CHARACTERISTIC IMPEDANCE FROM γ AND C: COMMENTS ON THE STEPS

Conventions. Phasors vary as exp(+jωt), with ω > 0. The line runs along z. V is the voltage of the centre strip against the two ground planes, which are held at one common potential. I is the current in the centre strip, positive towards +z. The line is linear and uniform and carries a single quasi-TEM mode. Per unit length it has series resistance R, series inductance L, shunt conductance G ≥ 0 and shunt capacitance C > 0, all defined with this same V and I. The propagation constant is γ = α + jβ with α > 0 and β > 0, so a wave exp(−γz) decays and advances towards +z.

1. On "Z₀ = γ/(G + jωC)"

The formula is charge conservation in disguise. Take a slice of the centre strip of length dz. Its charge is CV dz, which changes at the rate jωCV dz, and a current GV dz leaks to the grounds. What enters and does not leave must supply both:

I(z) − I(z + dz) = (G + jωC) V dz,

so that

dI/dz = −(G + jωC) V.

The voltage drop along the slice gives the companion equation

dV/dz = −(R + jωL) I.

Insert V = V⁺ exp(−γz) and I = I⁺ exp(−γz). The first equation becomes γI⁺ = (G + jωC)V⁺, and therefore

Z₀ = V⁺/I⁺ = γ/(G + jωC).

The second becomes γV⁺ = (R + jωL)I⁺. Multiplying the two gives γ² = (R + jωL)(G + jωC). For the wave towards −z, replace γ by −γ: the ratio of voltage to current is then −Z₀. The total voltage and current are

V = V⁺ + V⁻,  Z₀I = V⁺ − V⁻,

where V⁺ and V⁻ now denote the local amplitudes of the two waves.

2. On "from γ and one value of C"

Why does γ not suffice? Multiply R + jωL by a positive number s and divide G + jωC by s. The product γ² stays the same, while Z₀ is multiplied by s. A measurement of γ thus leaves the impedance scale open, and a shunt constant closes it. Once γ and G + jωC are known, R and L need not be known separately.

"One value" carries a further premise when a whole band is calibrated: C must be the same at every frequency of that band. Z₀ may still vary with frequency, because γ/ω may.

3. On "γ is measured by TRL"

TRL stands for thru, reflect, line. Let the thru have zero length and let the line add a length ℓ of the same cross-section. Describe every two-port by the matrix that turns the wave amplitudes on its right into those on its left. From the propagation factors of the two waves, the added line has

D = diag(exp(γℓ), exp(−γℓ)).

Let A and B be the invertible matrices of everything to the left and right of the reference plane, unchanged between connections. The measured matrices are

M₀ = AB for the thru,
M₁ = ADB for the line.

Hence M₁M₀⁻¹ = ADA⁻¹. The unknown B has dropped out, and the eigenvalues are exp(γℓ) and exp(−γℓ). Since α > 0, the eigenvalue λ of larger magnitude is exp(γℓ). Its logarithm gives

α = ln|λ| / ℓ,  β = (arg λ + 2πn) / ℓ,

with n an integer. If the added line is short enough that 0 < βℓ < π, and arg λ is taken between −π and π, then n = 0.

4. On "the calibration is referred to Z₀"

No impedance was entered in comment 3, so where does a reference impedance come from? It comes from the eigenvectors. The two eigenvalues differ, so the columns of A are the eigenvectors of M₁M₀⁻¹, each up to a factor. Write A = U diag(p, q), where U holds eigenvectors of arbitrary scale and p and q are unknown.

The reflect standard fixes the ratio k = q/p. Connect the same unknown, nonzero reflection coefficient Γ_x at the reference plane, first to the left side and then to the right.

On the left, Γ_x = V⁻/V⁺. Applying U⁻¹ to the measured amplitudes gives the pair (pV⁺, qV⁻), whose second-to-first ratio is x₁ = kΓ_x.

On the right, the wave incident on the standard travels towards −z, so Γ_x = V⁺/V⁻. Since B = A⁻¹M₀, applying U⁻¹M₀ to the amplitudes measured there again gives (pV⁺, qV⁻). Its first-to-second ratio is x₂ = Γ_x/k.

Thus k² = x₁/x₂. The sign of k follows from rough knowledge of Γ_x = x₁/k, enough to tell Γ_x from −Γ_x.

The remaining common factor of A does no harm. A device with matrix N between the planes is measured as M = ANB, and B = A⁻¹M₀ gives

N = A⁻¹(MM₀⁻¹)A,

in which a common factor of A cancels. The corrected data are therefore ratios of the line's own waves. A load with Γ = V⁻/V⁺ has, by the last equations of comment 1,

Z = V/I = Z₀(1 + Γ)/(1 − Γ).

It reads Γ = 0 when Z = Z₀. That is the meaning of "referred to Z₀", and it holds for complex Z₀ too.

5. On "when G ≪ ωC"

Put d = G/(ωC) and call the simplified impedance

Z_a = γ/(jωC) = (β − jα)/(ωC).

Dividing it by the full expression gives

Z_a/Z₀ = (G + jωC)/(jωC) = 1 − jd.

Hence |Z_a − Z₀|/|Z₀| = d, with no expansion. The condition d ≪ 1 makes the error small against the magnitude of Z₀.

It does not by itself make the error small against the reactance. Multiply numerator and denominator of the full expression by the conjugate factor:

Z₀ = [(β + αd) + j(βd − α)] / [ωC(1 + d²)].

The loss in the conductors and the loss in the shunt path pull the reactance in opposite directions. At d = α/β it vanishes, whereas Z_a still has the reactance −α/(ωC). Subtracting the imaginary parts gives the error as a fraction of the simplified reactance:

(Im Z_a − Im Z₀)/Im Z_a = d(β/α + d)/(1 + d²).

A trustworthy reactance thus calls for the second condition d ≪ α/β as well as d ≪ 1.

6. On "renormalised to 50 Ω"

Let Z_r be the new, real and positive reference, the same at all ports. Count port currents as positive into the device. With respect to Z₀ the incident and outgoing amplitudes are

a = (V + Z₀I)/2,  b = (V − Z₀I)/2.

These are travelling-wave amplitudes, with no complex conjugate of Z₀ in them. Conversely V = a + b and I = (a − b)/Z₀. The amplitudes for Z_r follow by substitution:

a′ = (V + Z_rI)/2 = [(Z₀ + Z_r)/(2Z₀)] (a + ρb),
b′ = (V − Z_rI)/2 = [(Z₀ + Z_r)/(2Z₀)] (b + ρa),

ρ = (Z₀ − Z_r)/(Z₀ + Z_r).

The common prefactor cancels in ratios. For a multiport, a and b are columns with b = Sa. Then a′ is proportional to (1 + ρS)a and b′ to (S + ρ1)a, where 1 is the unit matrix. If 1 + ρS is invertible,

S′ = (S + ρ1)(1 + ρS)⁻¹.

For a one-port this is

Γ′ = (Γ + ρ)/(1 + ρΓ).

With Z₀ replaced by Z_a, everything on the right is known from TRL and C.

7. On the accuracy of C

For a fixed TRL reading Γ and fixed γ, the simplified Z₀ is proportional to 1/C, and so is the load impedance Z. Differentiate Γ′ = (Z − Z_r)/(Z + Z_r):

C dΓ′/dC = −Z dΓ′/dZ = −2ZZ_r/(Z + Z_r)².

Since 1 − Γ′² = 4ZZ_r/(Z + Z_r)², this is

C dΓ′/dC = −(1 − Γ′²)/2.

To first order, a relative error δ in C therefore shifts Γ′ by −δ(1 − Γ′²)/2. A load with Γ′ = 0 takes the shift −δ/2: a good match does not protect the result from an error in C.

8. A numerical case

Consider a model of a copper coplanar waveguide on fused silica at 0.5 GHz. The added line is 20 mm long and satisfies 0 < βℓ < π. The larger TRL eigenvalue is set at magnitude 1.05 and phase 0.34 rad. The capacitance is assumed to be C = 100 pF/m, and the shunt loss ratio is assumed to be d = 0.002. The results belong to this model.

Step one, the propagation constant, from comment 3 with n = 0:

α = 2.44 Np/m
β = 17 rad/m

Step two, the simplified impedance. Here ωC = 0.314 S/m, and (β − jα)/(ωC) gives

Re Z_a = 54.1 Ω
Im Z_a = −7.77 Ω

Step three, the price of dropping G. The full expression gives

Re Z₀ = 54.13 Ω
Im Z₀ = −7.657 Ω

The complex impedance is off by 0.20 % of its magnitude, but the reactance by 1.39 % of its simplified value. The ratio β/α = 6.97 in comment 5 accounts for the difference.

How do the two errors grow with the shunt loss ratio? The plot shows both against d, with α = 2.44 Np/m and β = 17 rad/m held fixed. The reactance error lies above the error of the complex impedance throughout, and at d = α/β = 0.144, where the reactance of Z₀ vanishes, it is as large as the simplified reactance itself.

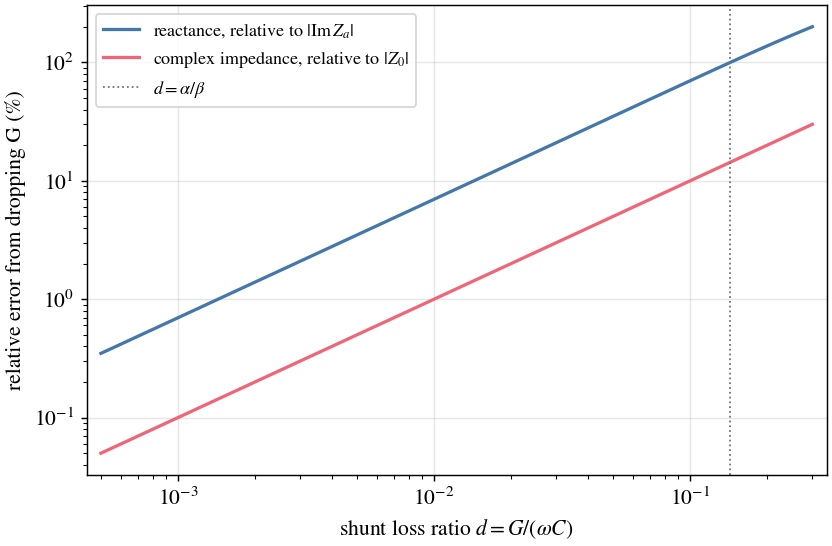

Step four, renormalisation of a load. Let its TRL reading be Γ = 0.3 + j 0.1, and let Z_r = 50 Ω. Using Z_a,

Re ρ = 0.0448,  Im ρ = −0.0712
Re Γ′ = 0.337,  Im Γ′ = 0.0338

The load impedance itself has real part 101 Ω and imaginary part 7.67 Ω. Inserting it in (Z − Z_r)/(Z + Z_r) returns the same Γ′.

Step five, the effect of C. For an assumed relative error of 2 % in C, comment 7 gives a first-order shift of magnitude 0.0089 in Γ′.

The result of the case is the renormalised reflection coefficient Γ′ = (0.337) + j(0.0338), referred to 50 Ω and obtained from γ and one value of C.